Dear colleague,

Two basis functions reproduce your atom pair's lowest level at resonance and at weak attraction, slopes included. I solve that model first, then compare it with the Busch formula.

**Premises.** Take two atoms of mass $m$ in different spin states, in a lattice site modelled as an isotropic harmonic trap with angular frequency $\omega$ for both. The centre of mass separates. The relative motion has energy $E$, reduced mass $\mu=m/2$ and length $a_{\rm ho}=\sqrt{\hbar/\mu\omega}$. Put $x=r/a_{\rm ho}$, $\epsilon=E/\hbar\omega$ and $\eta=a_{\rm ho}/a$. For s waves, $u=r\psi$ obeys

$$-\tfrac12u''+\tfrac12x^2u=\epsilon u,\qquad u'(0)=-\eta\,u(0).$$

The boundary condition defines the regularised contact interaction with scattering length $a$. Integration by parts shows that the solutions make

$$\epsilon[u]=\frac{\int_0^\infty(u'^2+x^2u^2)\,dx-\eta\,u(0)^2}{2\int_0^\infty u^2\,dx}$$

stationary, with $u(0)$ free to vary.

**Two functions.** In the basis $e^{-x^2/2}$, $xe^{-x^2/2}$, the energy and overlap matrices are

$$H=\begin{pmatrix}\sqrt\pi/4-\eta/2&1/4\\1/4&3\sqrt\pi/8\end{pmatrix},\qquad S=\begin{pmatrix}\sqrt\pi/2&1/2\\1/2&\sqrt\pi/4\end{pmatrix}.$$

With $y=\epsilon-\tfrac12$, the condition $\det(H-\epsilon S)=0$ becomes

$$\eta=-\sqrt\pi\,y+\frac{2y^2}{\sqrt\pi\,(y-1)},\tag{1}$$

whose roots are

$$\epsilon_\pm=\frac12+\frac{\pi-\sqrt\pi\,\eta\pm\sqrt{(\pi-\sqrt\pi\,\eta)^2+4(\pi-2)\sqrt\pi\,\eta}}{2(\pi-2)}.$$

By the Rayleigh–Ritz theorem, they bound the two lowest levels from above. The zero of (1) at $y=0$ and its pole at $y=1$ give, to first order in $a_{\rm ho}/a$ and $a/a_{\rm ho}$ respectively,

$$\epsilon\simeq\frac12-\frac{1}{\sqrt\pi}\frac{a_{\rm ho}}{a},\qquad \epsilon\simeq\frac32+\frac{2}{\sqrt\pi}\frac{a}{a_{\rm ho}}.\tag{2}$$

The second expansion describes $\epsilon_-$ for $a<0$ and $\epsilon_+$ for $a>0$.

**General statement.** The decaying solution of the radial equation is $u=e^{-x^2/2}U(b,\tfrac12,x^2)$, with $b=\tfrac14-\tfrac\epsilon2$ and Tricomi's function

$$U(b,\tfrac12,x^2)=\frac{\sqrt\pi}{\Gamma(b+\frac12)}-\frac{2\sqrt\pi\,x}{\Gamma(b)}+O(x^2).$$

The boundary condition then yields the Busch formula,

$$\frac{a_{\rm ho}}{a}=2\,\frac{\Gamma(\frac34-\frac{E}{2\hbar\omega})}{\Gamma(\frac14-\frac{E}{2\hbar\omega})}.\tag{3}$$

Its right side behaves as $-\sqrt\pi\,y$ near $y=0$ and as $2/[\sqrt\pi(y-1)]$ near $y=1$, so it shares both expansions (2). At unitarity, $\eta=0$, the poles of the denominator give $E=(2n+\tfrac12)\hbar\omega$ with $n=0,1,\dots$ The model matches $n=0$; for $n=1$ it gives $\epsilon_+=$ 3.25, above $5/2$.

The curve of $\epsilon_-$ lies almost on the exact lowest level for all $a<0$, touches it at unitarity and stays increasingly above it as the pair binds more deeply for $a>0$. The plot shows both roots $\epsilon_\pm$ and the two lowest solutions of (3) against $a_{\rm ho}/a$. The upper root comes close to the second level only at large positive $a_{\rm ho}/a$, where both descend towards $3/2$.

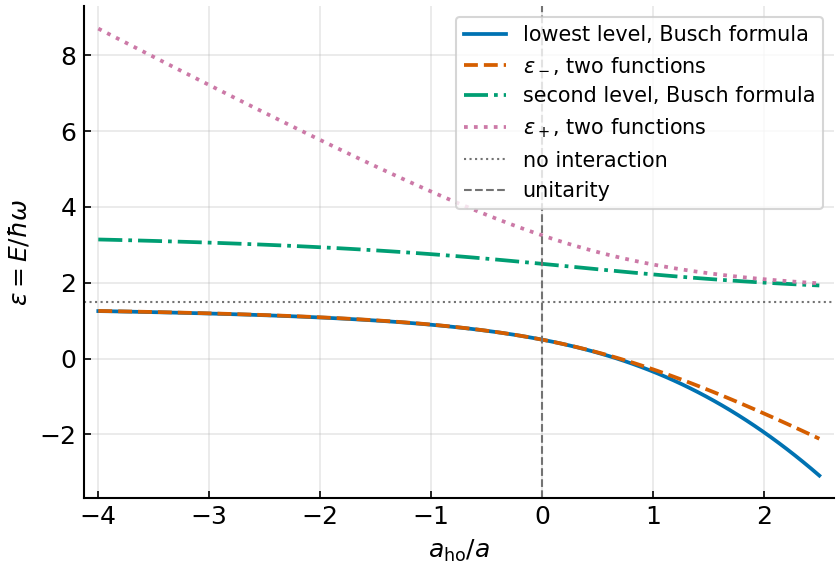

**Numbers.** Take $m=$ 40 amu for potassium-40 and assume $\omega/2\pi=$ 50 kHz, so that $a_{\rm ho}=$ 101 nm. Assume a model resonance in the magnetic field $B$,

$$a=a_{\rm bg}\left(1-\frac{\Delta}{B-B_0}\right),$$

with assumed $B_0=$ 20.2 mT (202 G), $\Delta=$ 0.8 mT and $a_{\rm bg}=$ 10 nm. The lowest level of this model system is:

| $B-B_0$ (mT) | $a_{\rm ho}/a$ | $\epsilon_-$ | $\epsilon$ from (3) | $E/h$ from (3) (kHz) |
|---|---|---|---|---|
| −0.1 | 1.12 | -0.403 | -0.486 | -24.3 |
| 0 | 0 | 0.500 | 0.500 | 25.0 |
| 0.1 | −1.44 | 0.997 | 0.992 | 49.6 |
| 0.4 | −10.1 | 1.394 | 1.393 | 69.6 |

The largest gap in the table, 4.1 kHz, lies on the $a>0$ side.

**Phase shifts.** Let the interaction keep zero range, with an energy-dependent boundary condition that the trap leaves unchanged. The free wave $\sin(kr+\delta)$ has logarithmic derivative $k\cot\delta$ at the origin, which replaces $-1/a$. Each level with $E=\hbar^2k^2/2\mu>0$ therefore gives

$$k\cot\delta=-\frac{2}{a_{\rm ho}}\,\frac{\Gamma(\frac34-\frac\epsilon2)}{\Gamma(\frac14-\frac\epsilon2)}.$$

A made-up reading $E/h=$ 60 kHz would give you $\delta=$ 26.2° (modulo a half turn); the two-function relation (1) gives 26.7°.

Best regards